## Appendix: Defocus balancing of primary spherical aberration, its limits and scaling

### 1. Conventions and dimensional analysis

Let $\rho$ be the pupil radius divided by its value at the rim, and let

$$W(\rho)=A\rho^4+B\rho^2$$

be the wavefront error as an optical path, measured in length. The pupil is a full disc with uniform weight per unit area in $\rho$. With $t=\rho^2$, the area element is proportional to $dt$, so every pupil average is $\langle f\rangle=\int_0^1 f\,dt$. The rms error $\sigma$ is defined by $\sigma^2=\langle W^2\rangle-\langle W\rangle^2$, which removes the constant part of the path.

The three lengths $\sigma$, $A$ and $B$ allow two dimensionless groups, so that $\sigma=|A|f(\beta)$ with $\beta=B/A$. The averages $\langle t^m\rangle=1/(m+1)$ give

$$\operatorname{Var}(t^2)=\frac4{45},\qquad \operatorname{Var}(t)=\operatorname{Cov}(t,t^2)=\frac1{12},$$

and therefore

$$\sigma^2=\frac{4A^2}{45}+\frac{AB}{6}+\frac{B^2}{12}
=A^2\left[\frac{(\beta+1)^2}{12}+\frac1{180}\right].$$

The square vanishes at $B=-A$. This is the minimum, with

$$\sigma_{\min}=\frac{|A|}{6\sqrt5},\qquad \sigma(B=0)=\frac{2|A|}{3\sqrt5}=4\,\sigma_{\min}.$$

The factor of four is a correlation effect. The correlation coefficient of $t$ and $t^2$ is $r=\sqrt{15}/4$. Removing from $t^2$ the part proportional to $t$ multiplies its rms by $\sqrt{1-r^2}=1/4$.

### 2. Regimes of the defocus coefficient

**Weak defocus, $|\beta|\ll1$.** Expanding the square root of the variance about $\beta=0$ gives

$$\sigma=\frac{2|A|}{3\sqrt5}\left[1+\frac{15}{16}\beta+O(\beta^2)\right].$$

The correction is linear, so a small defocus with the sign of $A$ raises the rms error and one with the opposite sign lowers it.

**Strong defocus, $|\beta|\gg1$.** Taking $B^2/12$ out of the variance gives

$$\sigma=\frac{|B|}{2\sqrt3}\left[1+\frac1\beta+O(\beta^{-2})\right].$$

**Near balance.** With $\delta=\beta+1$,

$$\sigma=\frac{|A|}{6\sqrt5}\sqrt{1+15\delta^2}.$$

For $|\delta|\ll1/\sqrt{15}$ the relative increase is $15\delta^2/2$. For $|\delta|\gg1/\sqrt{15}$ the rms error grows as $|A\delta|/(2\sqrt3)$. The crossover $|\delta|=1/\sqrt{15}$ is where residual aberration and focus error contribute equal variances.

A second crossover compares the two terms of $W$ taken separately. Their rms values agree at $|\beta|=4/\sqrt{15}$. On the negative side this point has $|\delta|=4/\sqrt{15}-1$, which lies inside the balanced region, since $4/\sqrt{15}-1<1/\sqrt{15}$.

### 3. From the coefficient to a focus shift

Let the image space have refractive index $n$, and let $s=\mathrm{NA}/n$. Take the time factor $e^{-i\omega t'}$, with $t'$ the time, and the pupil phase $e^{+ikW}$, with $k=2\pi/\lambda$ and $\lambda$ the vacuum wavelength. Count $z$ positive along the propagation of the light. In a lens obeying the sine condition, the plane wave from pupil radius $\rho$ has transverse index component $\mathrm{NA}\,\rho$, so a displacement $z$ of the observation plane adds the path $z\sqrt{n^2-\mathrm{NA}^2\rho^2}$. After removal of the constant $nz$,

$$W=At^2-nz\,g(t),\qquad g(t)=1-\sqrt{1-s^2t}.$$

The dimensionless groups are now $\sigma/|A|$, $nz/A$ and $s$. The wavelength does not enter.

For $s\to0$, $g\to s^2t/2$, hence $B=-z\,\mathrm{NA}^2/(2n)$. The condition $B=-A$ becomes

$$z_{\rm par}=\frac{2nA}{\mathrm{NA}^2}.$$

At finite $s$ a focus shift also produces $\rho^4$ and higher terms. The least variance then follows from linear regression of $t^2$ on $g$:

$$\frac{nz_*}{A}=K=\frac{\operatorname{Cov}(t^2,g)}{\operatorname{Var}(g)},\qquad
\frac{\sigma_*^2}{A^2}=R=\frac4{45}-\frac{\operatorname{Cov}(t^2,g)^2}{\operatorname{Var}(g)}.$$

Put $w=\sqrt{1-s^2t}$ and $u=\sqrt{1-s^2}$, the cosine of the marginal angle. Then $dt=-2w\,dw/s^2$, and

$$\langle w\rangle=\frac{2(1-u^3)}{3s^2},\quad
\langle w^2\rangle=\frac{1+u^2}{2},\quad
\langle t^2w\rangle=\frac2{s^6}\int_u^1w^2(1-w^2)^2dw.$$

Since $g=1-w$, one has $\operatorname{Var}(g)=\langle w^2\rangle-\langle w\rangle^2$ and $\operatorname{Cov}(t^2,g)=\langle w\rangle/3-\langle t^2w\rangle$. Inserting the integrals and cancelling common factors of $1-u$ yields

$$\operatorname{Var}(g)=\frac{(1-u)^2(1+4u+u^2)}{18(1+u)^2},$$

$$K=\frac{4(11+44u+40u^2+10u^3)}{35(1-u^2)(1+4u+u^2)},$$

$$R=\frac{4(1+8u+u^2+120u^3+225u^4+120u^5+15u^6)}{3\cdot35^2\,(1+u)^4(1+4u+u^2)}.$$

### 4. Regimes of the aperture

**Small aperture, $s\ll1$.** Let $h=t^2-t$. It is uncorrelated with $t$ and has variance $1/180$. To first order in $s^2$,

$$\frac{2g}{s^2}=\left(1+\frac{s^2}{4}\right)t+\frac{s^2}{4}h.$$

With $x=s^2K/2$ as the unknown, the variance in units of $A^2$ is

$$\frac1{12}\left[1-x\left(1+\frac{s^2}{4}\right)\right]^2+\frac1{180}\left[1-\frac{xs^2}{4}\right]^2.$$

The first bracket alone would give $x=1-s^2/4$. The second shifts this by $s^2/60$. Hence

$$z_*=\frac{2nA}{\mathrm{NA}^2}\left[1-\frac{7}{30}s^2+O(s^4)\right],\qquad
\sigma_*=\frac{|A|}{6\sqrt5}\left[1-\frac{s^2}{4}+O(s^4)\right].$$

Both corrections are negative. The focus path contains a $\rho^4$ part of the same sign as its $\rho^2$ part, and this part removes some of the aberration directly.

**Grazing aperture, $u\ll1$.** Expansion of the closed forms about $u=0$ gives

$$\frac{nz_*}{A}=\frac{44}{35}\left[1+\frac{40}{11}u^2+O(u^3)\right],$$

$$\frac{\sigma_*^2}{A^2}=\frac{4}{3\cdot35^2}\left[1-22u^2+264u^3+O(u^4)\right].$$

The limiting rms error is $2|A|/(35\sqrt3)$. Its first correction is negative, so the rms error falls slightly when $s$ is lowered from 1. The quadratic and cubic corrections are equal in size at $u=1/12$, or $s=$ 0.9965, which marks the edge of this regime.

**Crossover.** The rms error lies midway between its two limiting values, $|A|/(6\sqrt5)$ and $2|A|/(35\sqrt3)$, at $s=$ 0.829. The gain from refocusing, $G=\sigma(z=0)/\sigma_*=\sqrt{4/(45R)}$, goes from 4 at $s\to0$ to $\sqrt{245/3}$ at $s\to1$. The closed forms give:

| $s=\mathrm{NA}/n$ | $nz_*/A$ | $2/s^2$ | $\sigma_*/\lvert A\rvert$ | $G$ |
|---|---|---|---|---|
| 0.2 | 49.5 | 50 | 0.0738 | 4.04 |
| 0.4 | 12.0 | 12.5 | 0.0713 | 4.18 |
| 0.6 | 5.05 | 5.56 | 0.0663 | 4.50 |
| 0.8 | 2.56 | 3.12 | 0.0561 | 5.31 |
| 0.95 | 1.56 | 2.22 | 0.0391 | 7.63 |

### 5. Focus errors and drift

Regression makes the residual uncorrelated with $g$. A focus error $\Delta z$ from the optimum therefore adds its variance:

$$\sigma^2=A^2R+n^2(\Delta z)^2\operatorname{Var}(g).$$

The residual dominates below, and the focus error above,

$$\Delta z_c=\frac{|A|\sqrt R}{n\sqrt{\operatorname{Var}(g)}}.$$

For small $s$, $\operatorname{Var}(g)\to s^4/48$, and $\Delta z_c\to2n|A|/(\sqrt{15}\,\mathrm{NA}^2)$. It scales with $A$, $n$ and NA in the same way as the shift itself.

Suppose that heating changes the coefficient to $A$ while focus remains set for an earlier value $A_0$. Then $n\Delta z=K(A_0-A)$. Because $K^2\operatorname{Var}(g)=4/45-R$,

$$\sigma^2=A^2R+(A-A_0)^2\left(\frac4{45}-R\right).$$

The lag contributes as much variance as the residual when

$$\frac{|A-A_0|}{|A|}=\sqrt{\frac{R}{4/45-R}}=\frac1{\sqrt{G^2-1}}.$$

This fraction is $1/\sqrt{15}$ for small $s$. The larger the gain, the smaller the fractional drift at which the lag variance equals the residual variance.

### 6. The wavelength and the size of the aberration

The wavelength enters through the axial intensity. In a scalar model with uniform pupil weight, its ratio to the aberration-free value is $S=|\langle e^{ikW}\rangle|^2$. Writing the square as an average over two independent pupil points gives

$$S=\left\langle\cos[k(W_1-W_2)]\right\rangle\ge1-k^2\sigma^2,$$

since $\cos x\ge1-x^2/2$ and $\langle(W_1-W_2)^2\rangle=2\sigma^2$. The condition $k^2\sigma^2\le L$ thus guarantees an intensity loss of at most $L$. It defines two amplitudes,

$$A_1=\frac{3\sqrt5}{2}\frac{\sqrt L}{k},\qquad A_2=\frac{\sqrt L}{k\sqrt R}=GA_1.$$

For $|A|\le A_1$ the condition is met without refocusing. For $A_1<|A|\le A_2$ it requires refocusing. For $|A|>A_2$ no focus setting meets it. The half-width of the permitted focus range about $z_*$ is

$$\Delta z_L=\frac{\sqrt L}{kn\sqrt{\operatorname{Var}(g)}}\sqrt{1-\frac{A^2}{A_2^2}}.$$

For $|A|\ll A_2$ the last factor is $1-A^2/(2A_2^2)$. Close to $A_2$ it is $\sqrt{2(1-|A|/A_2)}$. At small $s$ the prefactor becomes $2\sqrt{3L}\,n\lambda/(\pi\,\mathrm{NA}^2)$.

**Intensity at paraxial balance.** Take $s\to0$, $B=-A$ and $a=k|A|$. Completing the square and setting $y=t-1/2$ gives

$$S=\left|\int_{-1/2}^{1/2}e^{iay^2}dy\right|^2
=\frac{\pi}{a}\left|\operatorname{erf}\left(\frac{\sqrt a}{2}e^{-i\pi/4}\right)\right|^2.$$

For $a\ll1$, the even moments of $y$ give

$$S=1-\frac{a^2}{180}\left(1-\frac{a^2}{420}\right)+O(a^6).$$

For $a\gg1$, the integral over the whole line is $\sqrt{\pi/a}\,e^{i\pi/4}$. Each omitted tail is $ie^{ia/4}/a$ to leading order. Subtracting both and squaring gives

$$S=\frac\pi a+\frac{4\sqrt\pi}{a^{3/2}}\sin\frac{a-\pi}{4}+\frac4{a^2}+O(a^{-5/2}).$$

The leading small-$a$ loss reaches 1 at $a=6\sqrt5$. The amplitude of the oscillating term equals $\pi/a$ at $a=16/\pi$. These values correspond to $|A|/\lambda=$ 2.14 and 0.811, respectively.

**Least variance and greatest intensity.** For $A>0$ let $b=kB$ and $\tau=-b/(2a)$. Up to a phase, the pupil average is $F(\tau)=\int_{-\tau}^{1-\tau}e^{iay^2}dy$. At $\tau=1/2$ its first derivative vanishes and its second is $2ia\,e^{ia/4}$. Therefore

$$\left.\frac{\partial^2S}{\partial b^2}\right|_{b=-a}
=-\frac1a\int_0^1\sin\left[\frac a4(1-v^2)\right]dv.$$

Complex conjugation gives the same curvature for $A<0$. The integrand is positive inside the interval for $a\le4\pi$. Paraxial balance is therefore a local intensity maximum whenever $0<|A|\le2\lambda$. The curvature changes sign at $|A|/\lambda=$ 2.67; immediately above this value the point of least variance is a local intensity minimum.

### 7. Numbers for a heated KrF lens

The model lens has NA = 0.8 and a heated coefficient $A=$ 20 nm. The vacuum wavelength is assumed to be 248 nm, and the image-space index is assumed to be 1. The permitted intensity loss is assumed to be $L=$ 0.05.

| Quantity | Value |
|---|---|
| rms error without refocusing | 5.96 nm |
| Paraxial prediction for the balanced rms error | 1.49 nm |
| Balanced rms error at the full aperture | 1.12 nm |
| Paraxial focus shift $z_{\rm par}$ | 62.5 nm |
| Optimal focus shift $z_*$ | 51.3 nm |
| Focus-error crossover $\Delta z_c$ | 9.82 nm |
| Drift crossover $\lvert A-A_0\rvert/\lvert A\rvert$ | 0.192 |
| Amplitude $A_1$ | 29.6 nm |
| Amplitude $A_2$ | 157 nm |
| Permitted focus half-width $\Delta z_L$ | 76.6 nm |

The aperture lies below the midpoint crossover at $s=$ 0.829. Refocusing reduces the rms error by a factor of 5.31, which exceeds the paraxial factor of four. This gain requires the optimal shift $z_*$. The paraxial shift overshoots it by 11.2 nm, which is more than $\Delta z_c$, and leaves an rms error of 1.71 nm. This exceeds the paraxial prediction in the table.

The rms error $\sigma$ is plotted against NA for the two focus shifts, with $A=$ 20 nm and $n=$ 1 held fixed; horizontal lines mark the value without refocusing and the paraxial prediction. The two curves nearly coincide at small NA and separate as the aperture grows. With the paraxial shift the error first dips slightly below the paraxial prediction and then climbs above it, whereas with the optimal shift it stays below.

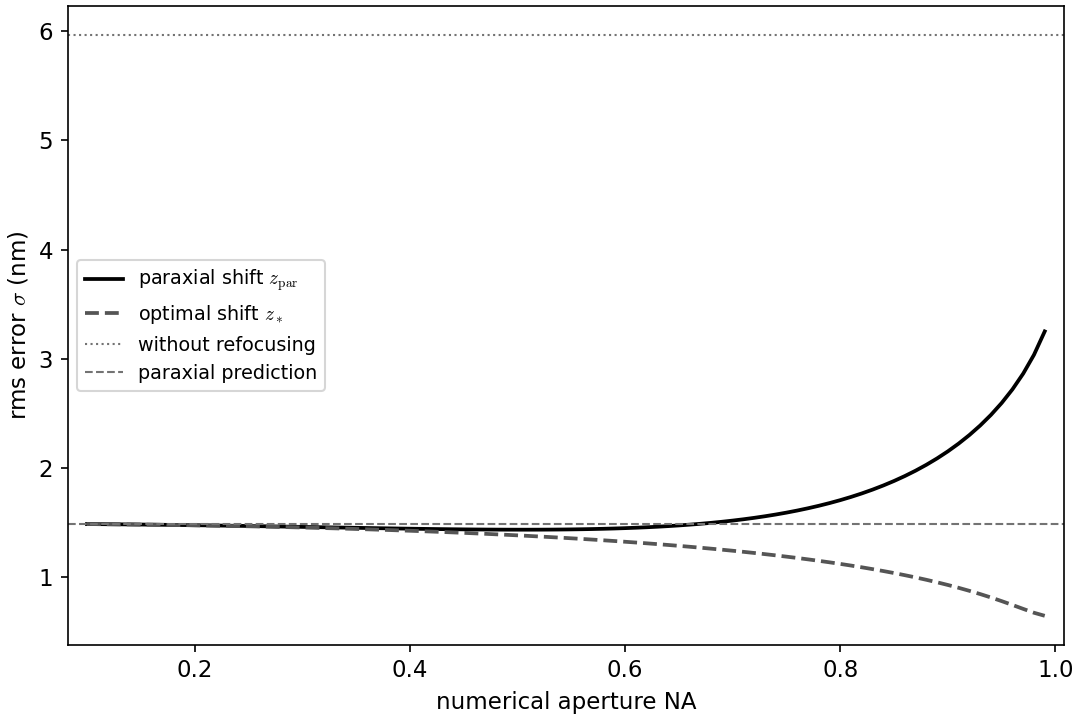

The coefficient is smaller than $A_1$, so the assumed loss condition is met even without refocusing. The bound $k^2\sigma^2$ on the loss is 0.0228 before refocusing and 8.08 × 10⁻⁴ after it. At $z_*+\Delta z_L$, direct integration of the pupil phase gives a loss of 0.0490, below the permitted value as the inequality requires.

With NA, $n$ and $\lambda$ fixed, doubling $A$ doubles $z_*$, $\sigma_*$ and $\Delta z_c$, and quadruples the bound on the loss. The drift crossover, $A_1$ and $A_2$ remain unchanged.